# Notes: coverages of a ruthenium film from NH₃ and H₂ orders

## The question

A model ruthenium contact film sits in a process chamber at 700 K. NH₃ and H₂ flow over it, N₂ leaves, and I have the rate $r$ of N₂ formation per surface site at five gas settings. I want the coverages by N and H at the central setting, the adsorption free energies behind them, and the rate constant of the slow step.

The readings below are made up for this exercise and rounded as data are.

| Run | $p_A$ (NH₃) / Pa | $p_H$ (H₂) / Pa | $r$ / s⁻¹ |
|---|---|---|---|
| 0 | 2000 | 1000 | 5.19 |
| A+ | 2500 | 1000 | 6.90 |
| A− | 1600 | 1000 | 3.86 |
| H+ | 2000 | 1250 | 3.07 |
| H− | 2000 | 800 | 8.22 |

Each outer run multiplies or divides one pressure by $f=$ 1.25. I take the readings as independent, each with a relative standard uncertainty $s=$ 0.5 percent, rounding included, and the pressures as free of error.

My model assumptions:

- The gases are ideal, and the sites are equal and hold one adsorbate each, without interactions.
- N\* and H\* are the covering species, both in equilibrium with gaseous NH₃ and H₂.
- The slow step is N\* + N\* → N₂ + 2\*, and its reverse is absent.

## From pressures to degrees of rate control

I write $\mu_j=\mu_j^0+RT\ln(p_j/p^0)$ with $p^0=$ 10⁵ Pa. The degree of rate control of a state $i$, intermediate or transition state, is

$$X_i=-RT\,\frac{\partial\ln r}{\partial G_i},$$

with all other free energies held fixed.

Every elementary rate constant depends on a free-energy difference between states of equal composition. So I may add $\lambda_N$ per N atom and $\lambda_H$ per H atom to every gas, adsorbate and transition state, and $r$ stays the same. The chemical potential of N₂ does not enter, because the reverse of the last step is absent.

- With $\lambda_N=\delta$ and $\lambda_H=0$, $\mu_A$ rises by $\delta$ and $\mu_H$ stays. A state with $a$ N atoms rises by $a\delta$.
- With $\lambda_H=\delta/2$ and $\lambda_N=-3\delta/2$, $\mu_H$ rises by $\delta$ and $\mu_A$ stays. A state with $a$ N and $b$ H atoms rises by $(b-3a)\delta/2$.

These factors are the numbers $\nu_{ij}$ of molecules of gas $j$ consumed in forming state $i$ from NH₃ and H₂, negative if released. Setting the first-order change of $\ln r$ to zero gives

$$n_j\equiv\frac{\partial\ln r}{\partial\ln p_j}=\sum_i X_i\,\nu_{ij}.$$

## The slow step

With the empty site as zero of free energy,

$$r=\frac{k_BT}{h}\,e^{-(G_{TS}-2\mu_A+3\mu_H)/RT}\,\theta_*^2,\qquad \theta_*=\frac{1}{1+a_N+a_H},$$

$$a_N=e^{(\mu_A-\frac32\mu_H-G_N)/RT},\qquad a_H=e^{(\frac12\mu_H-G_H)/RT}.$$

Here $\theta_N=a_N\theta_*$ and $\theta_H=a_H\theta_*$. Differentiating gives $X_{TS}=1$, $X_N=-2\theta_N$ and $X_H=-2\theta_H$. The bookkeeping is:

| State | $\nu$ of NH₃ | $\nu$ of H₂ | $X$ |
|---|---|---|---|
| transition state | 2 | −3 | 1 |
| N\* | 1 | −3/2 | $-2\theta_N$ |
| H\* | 0 | 1/2 | $-2\theta_H$ |

Hence

$$n_A=2-2\theta_N,\qquad n_H=-3+3\theta_N-\theta_H.$$

Two orders, two unknown coverages. I invert:

$$\theta_N=1-\tfrac12 n_A,\qquad \theta_H=-\tfrac32 n_A-n_H,\qquad \theta_*=2n_A+n_H.$$

Positive coverages demand $-2n_A<n_H<-\tfrac32n_A$ with $0<n_A<2$.

## Putting in the readings

I take the centred slope as the local order,

$$n_j=\frac{\ln(r_{j+}/r_{j-})}{2\ln f},$$

which gives $n_A=$ 1.30 and $n_H=$ −2.21. The window for $n_H$ runs from −2.60 to −1.95, so the data pass. The coverages are

- $\theta_N=$ 0.349,
- $\theta_H=$ 0.255,
- $\theta_*=$ 0.396.

The standard equilibrium constants of NH₃ + \* ⇌ N\* + 3/2 H₂ and 1/2 H₂ + \* ⇌ H\* follow:

$$K_N=\frac{\theta_N}{\theta_*}\,\frac{(p_H/p^0)^{3/2}}{p_A/p^0},\qquad K_H=\frac{\theta_H}{\theta_*}\,(p_H/p^0)^{-1/2}.$$

They are 0.0441 and 6.43. With $\Delta G^0=-RT\ln K$ I get 18.2 kJ/mol for N\* and −10.8 kJ/mol for H\*. The central run fixes the rate constant, $k=r_0/\theta_N^2=$ 42.6 s⁻¹.

## How the errors carry through

To first order, a relative error in $r$ is an absolute error in $\ln r$. Each order contains two independent readings, so

$$\sigma_n=\frac{s}{\sqrt2\,\ln f},$$

here 0.0158. The two orders share no reading and are therefore independent. Linear propagation through the inversion gives

$$\operatorname{cov}(\theta_N,\theta_H)=\sigma_n^2\begin{pmatrix}1/4&3/4\\3/4&13/4\end{pmatrix},\qquad \sigma(\theta_*)=\sqrt5\,\sigma_n.$$

So $\theta_H$ has $\sqrt{13}$ times the absolute error of $\theta_N$. Their correlation coefficient is $3/\sqrt{13}$, or 0.832: an error in $n_A$ pushes both the same way, and the empty fraction takes up the sum.

For the free energies I must keep that correlation, so I go back to the independent orders:

$$\delta\ln K_N=-\Big(\frac{1}{2\theta_N}+\frac{2}{\theta_*}\Big)\delta n_A-\frac{\delta n_H}{\theta_*},$$

$$\delta\ln K_H=-\Big(\frac{3}{2\theta_H}+\frac{2}{\theta_*}\Big)\delta n_A-\Big(\frac{1}{\theta_H}+\frac{1}{\theta_*}\Big)\delta n_H.$$

The coefficients add in quadrature, and $\sigma(\Delta G^0)=RT\,\sigma(\ln K)$. For the rate constant, $\delta\ln k=\delta\ln r_0+\delta n_A/\theta_N$, and the central reading is independent of the slopes.

| Parameter | Value | Standard error |
|---|---|---|
| $\theta_N$ | 0.349 | 0.008 |
| $\theta_H$ | 0.255 | 0.029 |
| $\theta_*$ | 0.396 | 0.035 |
| $\Delta G_N^0$ / (kJ/mol) | 18.2 | 0.6 |
| $\Delta G_H^0$ / (kJ/mol) | -10.8 | 1.2 |
| $k$ / s⁻¹ | 42.6 | 1.9 |

## Checking the finite pressure step

The centred slope averages the order over the pressure interval, so I test what that does. I put the inferred parameters back into

$$r=k\left(\frac{a_N}{1+a_N+a_H}\right)^2$$

and compute the four outer runs.

| Run | Reading / s⁻¹ | Model / s⁻¹ |
|---|---|---|
| A+ | 6.90 | 6.86 |
| A− | 3.86 | 3.84 |
| H+ | 3.07 | 3.07 |
| H− | 8.22 | 8.20 |

All four agree with the readings within $2s$. The centred slopes of the model rates are 1.300 and −2.203, against local orders of 1.302 and −2.207. Both differences are below a third of $\sigma_n$, so I leave the orders uncorrected.

Compared with power laws of constant order $n_A$ or $n_H$, the full model gives nearly the same rates across the readings but falls below them at both lower and higher pressures. The rates are plotted against the pressure of one gas relative to its central value, with the other gas held at its central pressure, 2000 Pa for NH₃ or 1000 Pa for H₂, and the temperature at 700 K.

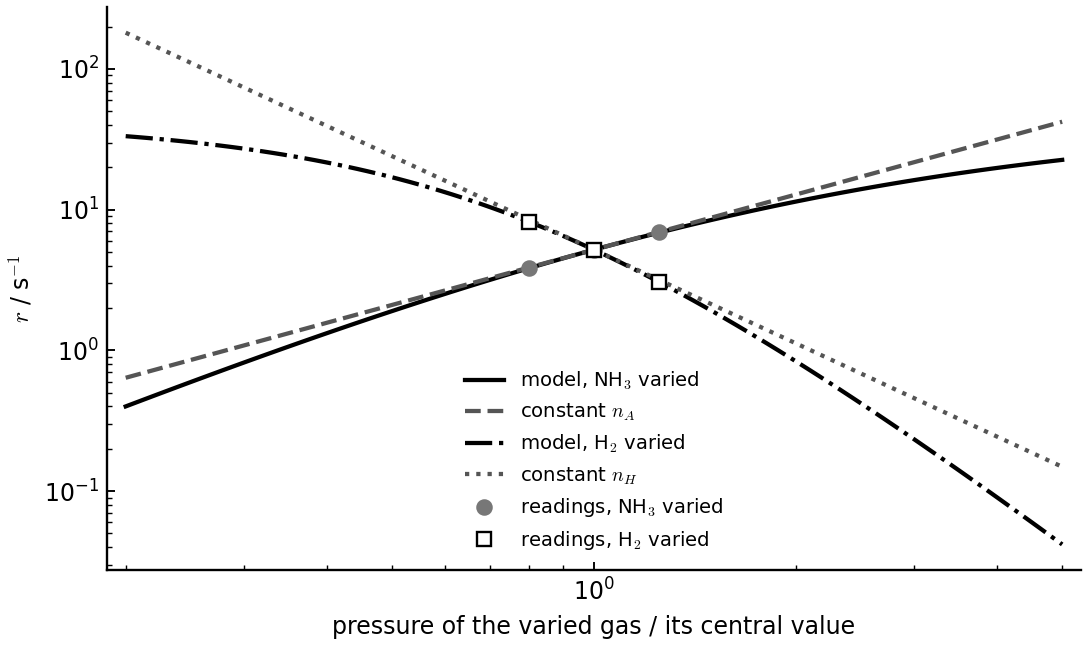

My answer for the central setting of this model film: N\* covers 35 percent of the sites, H\* covers 25 percent, and the rest is empty.